# Appendix: Franck–Condon overlaps with frequency change and Duschinsky mixing

## 1. Premises and conventions

A point defect captures a carrier and passes from charge state $i$ to charge state $f$. Four premises are used.

1. In each charge state the potential energy is harmonic in the same $N$ vibrational coordinates.
2. The normal modes of the two charge states span the same $N$-dimensional space of nuclear displacements, and the shift between the two equilibrium structures lies in that space.
3. The electronic coupling element $W$ between the charge states does not depend on the nuclear coordinates.
4. The defect starts in the vibrational ground state $|0\rangle$ of charge state $i$.

By premise 3 the matrix element for capture into the final vibrational state $|n'\rangle$ is $W\langle n'|0\rangle$. The task is to find the weights $|\langle n'|0\rangle|^2$.

Nuclear positions are collected in a mass-weighted vector $u$, each Cartesian component being multiplied by the square root of its atomic mass. With equilibrium structures $u_i$ and $u_f$,

$$u=u_i+LQ=u_f+L'Q',$$

where the orthonormal columns of $L$ and $L'$ are the normal modes. Primes denote the final charge state. The Hamiltonians are

$$H_i=\tfrac12P^TP+\tfrac12Q^T\Omega^2Q,\qquad H_f=E_f+\tfrac12P'^TP'+\tfrac12Q'^T\Omega'^2Q',$$

with $\Omega=\mathrm{diag}(\omega_1,\dots,\omega_N)$, $\Omega'=\mathrm{diag}(\omega_1',\dots,\omega_N')$ and all angular frequencies positive.

Multiplying the two forms of $u$ by $L'^T$ and using $L'^TL'=1$ gives the Duschinsky relation

$$Q'=JQ+K,\qquad J=L'^TL,\qquad K=L'^T(u_i-u_f).$$

The matrix $L'L'^T$ projects onto the space spanned by the final modes. By premise 2 this space contains the columns of $L$, so $J^TJ=L^TL'L'^TL=L^TL=1$. Hence $J$ is orthogonal, and the volume elements $d^NQ$ and $d^NQ'$ are equal. Setting $Q=0$ shows that $K$ is the position of the initial minimum in the final coordinates.

## 2. One mode: overlap of the two ground states

For $N=1$ choose the sign of the coordinate such that $J=1$, and write $x=Q'$, so that $Q=x-K$. The normalised ground states, with real positive phase, are

$$\varphi_0(x)=\left(\frac{\omega}{\pi\hbar}\right)^{1/4}e^{-\omega(x-K)^2/2\hbar},\qquad
\chi_0(x)=\left(\frac{\omega'}{\pi\hbar}\right)^{1/4}e^{-\omega'x^2/2\hbar}.$$

Their product contains the sum of two quadratic forms, which is rearranged by completing the square:

$$\omega(x-K)^2+\omega'x^2=(\omega+\omega')\left(x-\frac{\omega K}{\omega+\omega'}\right)^2+\frac{\omega\omega'}{\omega+\omega'}K^2.$$

The first term gives a Gaussian integral of value $\sqrt{2\pi\hbar/(\omega+\omega')}$. The second does not depend on $x$. Therefore

$$\langle0'|0\rangle=\frac{(\omega\omega')^{1/4}}{\sqrt{\pi\hbar}}\sqrt{\frac{2\pi\hbar}{\omega+\omega'}}\;\exp\left[-\frac{\omega\omega'K^2}{2\hbar(\omega+\omega')}\right],$$

and squaring gives

$$\boxed{|\langle0'|0\rangle|^2=\frac{2\sqrt{\omega\omega'}}{\omega+\omega'}\exp\left[-\frac{\omega\omega'K^2}{\hbar(\omega+\omega')}\right]}\tag{1}$$

Here $|K|$ is the displacement $\Delta Q$ between the two minima. For $\omega'=\omega$ the prefactor is 1 and the weight becomes $e^{-S}$ with the Huang–Rhys factor $S=\omega K^2/2\hbar$.

## 3. One mode: excited final states without displacement

Let $y=\sqrt{\omega'/\hbar}\,x$. The final oscillator states are

$$\chi_n(x)=\frac{H_n(y)}{\sqrt{2^n\,n!}}\,\chi_0(x),$$

and the Hermite polynomials obey

$$\sum_{n=0}^\infty\frac{t^n}{n!}H_n(y)=e^{2ty-t^2}.$$

Multiply this series by $\chi_0\varphi_0$ and integrate. Sum and integral may be exchanged, because the sum of the absolute values of the terms is at most $e^{2|t||y|+|t|^2}$, which remains integrable after multiplication by the Gaussians. Since $H_n\chi_0=\sqrt{2^n\,n!}\,\chi_n$, this gives

$$\sum_{n=0}^\infty\sqrt{\frac{2^n}{n!}}\;t^n\langle n'|0\rangle=\int_{-\infty}^{\infty}e^{2ty-t^2}\chi_0\varphi_0\,dx.$$

Now set $K=0$. The Gaussian integral

$$\int_{-\infty}^{\infty}e^{-ax^2/2+bx}\,dx=\sqrt{\frac{2\pi}{a}}\;e^{b^2/2a},\qquad a>0,$$

is applied with $a=(\omega+\omega')/\hbar$ and $b=2t\sqrt{\omega'/\hbar}$. Then $b^2/2a=2\omega't^2/(\omega+\omega')$, and the right-hand side becomes

$$\langle0'|0\rangle\exp\left[-t^2+\frac{2\omega't^2}{\omega+\omega'}\right]=\langle0'|0\rangle\,e^{rt^2},\qquad r=\frac{\omega'-\omega}{\omega'+\omega}.$$

The expansion of $e^{rt^2}$ contains even powers of $t$ and no odd ones. Hence $\langle n'|0\rangle=0$ for odd $n$. Comparing the coefficients of $t^{2m}$ gives

$$\frac{2^m}{\sqrt{(2m)!}}\,\langle(2m)'|0\rangle=\frac{r^m}{m!}\,\langle0'|0\rangle.$$

Squaring and inserting equation (1) at $K=0$,

$$\boxed{|\langle(2m)'|0\rangle|^2=\frac{2\sqrt{\omega\omega'}}{\omega+\omega'}\;\frac{(2m)!}{4^m\,m!^2}\left(\frac{\omega-\omega'}{\omega+\omega'}\right)^{2m}}\tag{2}$$

The weights must add up to 1, because the final states are complete. The binomial series gives

$$\sum_{m=0}^\infty\frac{(2m)!}{4^m\,m!^2}\,r^{2m}=\frac{1}{\sqrt{1-r^2}}=\frac{\omega+\omega'}{2\sqrt{\omega\omega'}},$$

where $1-r^2=4\omega\omega'/(\omega+\omega')^2$ was used. This is the inverse of the prefactor in equation (2), so the sum is 1.

## 4. Several modes: the generating function

For $N$ modes write $x=Q'$, so that $Q=J^T(x-K)$. The initial quadratic form becomes

$$Q^T\Omega Q=(x-K)^TA(x-K),\qquad A=J\Omega J^T.$$

The matrix $A$ holds the initial frequencies in the final coordinates. It is symmetric and positive definite, and so is $M=\Omega'+A$. The ground states are

$$\varphi_0=\frac{(\det\Omega)^{1/4}}{(\pi\hbar)^{N/4}}\,e^{-(x-K)^TA(x-K)/2\hbar},\qquad
\chi_0=\frac{(\det\Omega')^{1/4}}{(\pi\hbar)^{N/4}}\,e^{-x^T\Omega'x/2\hbar}.$$

One variable $t_j$ is introduced for each final mode. Multiplying the $N$ Hermite series, with $y=\Omega'^{1/2}x/\sqrt\hbar$, and integrating as in Section 3 gives

$$G(t)\equiv\sum_{n_1,\dots,n_N}\left(\prod_j\sqrt{\frac{2^{n_j}}{n_j!}}\;t_j^{n_j}\right)\langle n'|0\rangle=\int e^{2t^Ty-t^Tt}\,\chi_0\varphi_0\,d^Nx.$$

The exponent of the integrand, sorted by powers of $x$, is

$$-\frac{x^TMx}{2\hbar}+b^Tx-\frac{K^TAK}{2\hbar}-t^Tt,\qquad b=\frac{AK}{\hbar}+\frac{2\,\Omega'^{1/2}t}{\sqrt\hbar}.$$

The shift $x=\hbar M^{-1}b+z$ removes the linear term and leaves the constant $\hbar\,b^TM^{-1}b/2$. A rotation of $z$ to the eigenvectors of $M$ splits the remaining integral into $N$ one-dimensional ones, whose product is $(2\pi\hbar)^{N/2}(\det M)^{-1/2}$. The constant is

$$\frac{\hbar}{2}b^TM^{-1}b=\frac{K^TAM^{-1}AK}{2\hbar}+\frac{2}{\sqrt\hbar}\,t^T\Omega'^{1/2}M^{-1}AK+2\,t^T\Omega'^{1/2}M^{-1}\Omega'^{1/2}t.$$

The terms without $t$ combine through

$$A-AM^{-1}A=AM^{-1}(M-A)=AM^{-1}\Omega'.$$

Collecting everything,

$$G(t)=\langle0'|0\rangle\exp\left(t^TRt+D^Tt\right),\tag{3}$$

$$R=2\,\Omega'^{1/2}M^{-1}\Omega'^{1/2}-1,\qquad D=\frac{2}{\sqrt\hbar}\,\Omega'^{1/2}M^{-1}AK.$$

The value at $t=0$ is $\langle0'|0\rangle$, and its square is

$$\boxed{|\langle0'|0\rangle|^2=\frac{2^N\sqrt{\det\Omega\,\det\Omega'}}{\det(\Omega'+J\Omega J^T)}\exp\left[-\frac1\hbar K^TBK\right],\quad B=A(\Omega'+A)^{-1}\Omega'}\tag{4}$$

Inverting $B$ gives $B^{-1}=\Omega'^{-1}(\Omega'+A)A^{-1}=A^{-1}+\Omega'^{-1}$. Thus $B$ is symmetric and positive definite, and a displacement lowers the weight of the transition between ground states when the frequencies and $J$ are held fixed.

## 5. Consequences

**No mixing.** For $J=1$ the matrices $A$, $M$ and $B$ are diagonal. Equation (4) is then a product of $N$ factors of the form (1).

**Equal initial frequencies.** If $\Omega=\omega\,1$, then $A=\omega JJ^T=\omega\,1$. At given $K$ the matrix $J$ drops out of equations (3) and (4).

**Sign of the displacements.** For two modes the exponent in equation (4) contains the cross term $-2B_{12}K_1K_2/\hbar$. When $B_{12}\neq0$ and both displacements are nonzero, reversing the sign of one of them changes the weight. For $J=1$ the cross term vanishes.

**Low final levels.** Expanding equation (3) for two modes and comparing the coefficients of $t_1$, $t_2$ and $t_1t_2$ gives

$$\frac{\langle1_j'|0\rangle}{\langle0'|0\rangle}=\frac{D_j}{\sqrt2},\qquad
\frac{\langle1_1'1_2'|0\rangle}{\langle0'|0\rangle}=R_{12}+\frac{D_1D_2}{2}.\tag{5}$$

**No displacement.** For $K=0$ the vector $D$ vanishes and $G(t)$ is even in $t$. The total number of final quanta is then even, while the number in a single mode may be odd: the level with one quantum in each of two modes has the relative weight $R_{12}^2$. The selection rule of Section 3 thus applies to the total once modes mix.

## 6. Numerical illustration: electron capture at a model defect in a gate oxide

Consider a model defect in a gate oxide with two local modes that satisfy the premises of Section 1. All its parameters are assumed. The initial quanta are $\hbar\omega_1=$ 40 meV and $\hbar\omega_2=$ 90 meV. After capture they are $\hbar\omega_1'=$ 30 meV and $\hbar\omega_2'=$ 70 meV. The mixing matrix is

$$J=\begin{pmatrix}\cos\theta&\sin\theta\\-\sin\theta&\cos\theta\end{pmatrix}$$

with an assumed angle $\theta=$ 0.5 rad. The assumed displacements have magnitudes $|K_1|=$ 0.5 amu$^{1/2}$ Å and $|K_2|=$ 0.2 amu$^{1/2}$ Å. Both relative signs are treated, with $K_1>0$.

Frequencies are measured in units of $\omega_1$ and mass-weighted coordinates in units of $\sqrt{\hbar/\omega_1}$. Equations (3) to (5) keep their form, with $\hbar$ replaced by 1. The scaled displacements have magnitudes 1.55 and 0.619.

The rotated initial frequency matrix has the elements $A_{11}=$ 1.29, $A_{22}=$ 1.96 and $A_{12}=$ 0.526. The prefactor in equation (4) is 0.943, compared with 0.982 for $J=1$.

The quadratic form $K^TBK$ equals 1.27 for $K_2<0$ and 1.63 for $K_2>0$. For $J=1$ it is 1.40 with either sign. Equations (4) and (5) then give these weights:

| Final level $(n_1',n_2')$ | Mixed, $K_2<0$ | Mixed, $K_2>0$ | $J=1$, either sign |
|---|---|---|---|
| (0,0) | 0.265 | 0.184 | 0.242 |
| (1,0) | 0.306 | 0.296 | 0.283 |
| (0,1) | 0.0500 | 0.103 | 0.102 |
| (1,1) | 0.106 | 0.113 | 0.120 |

In this model, mixing raises the weight of the (0,0) level when the two displacements have opposite signs and lowers it when they have equal signs. The prefactor is the same in both mixed cases, so the difference between them comes from the cross term in $K^TBK$.

Does opposite sign of the displacements raise the (0,0) weight at every mixing angle? The figure shows this weight against $\theta$ for both relative signs, with the four quanta and the magnitudes $|K_1|=$ 0.5 amu$^{1/2}$ Å and $|K_2|=$ 0.2 amu$^{1/2}$ Å held fixed. It does not: for $K_2<0$ the weight rises above the value for $J=1$, passes through a maximum and falls below that value at large angles, whereas for $K_2>0$ mixing lowers it throughout the range shown.

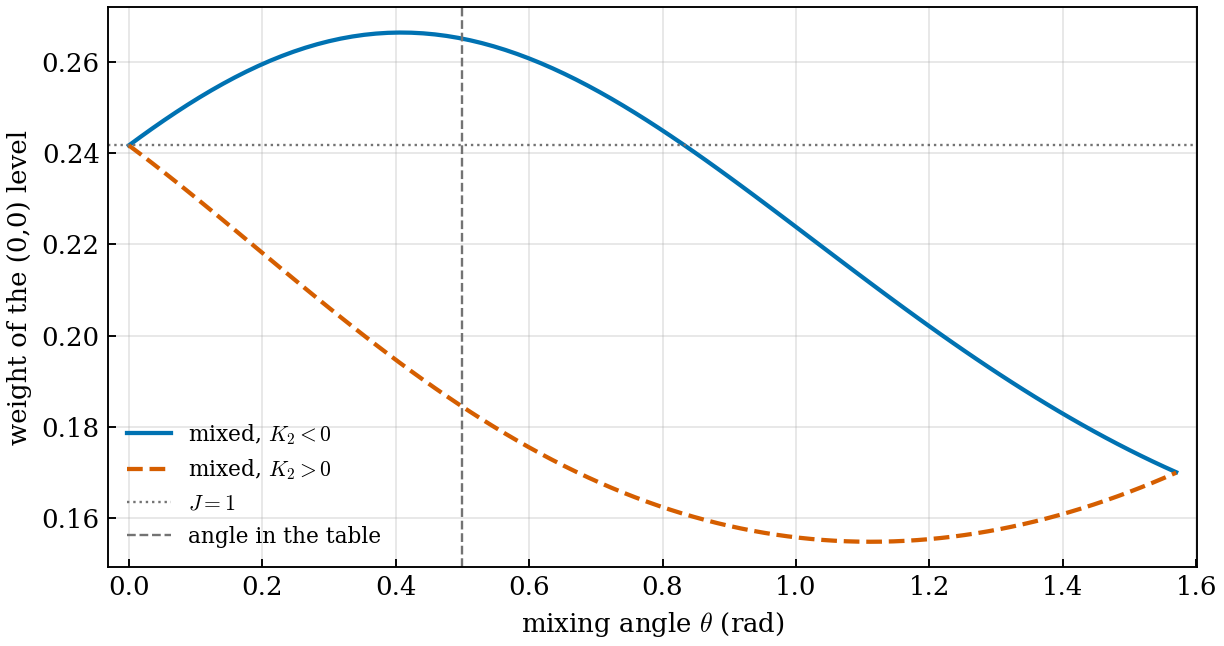

If both displacements are set to zero and the mixing is kept, the (1,1) level has the weight 0.0258. For $J=1$ and zero displacement this weight vanishes.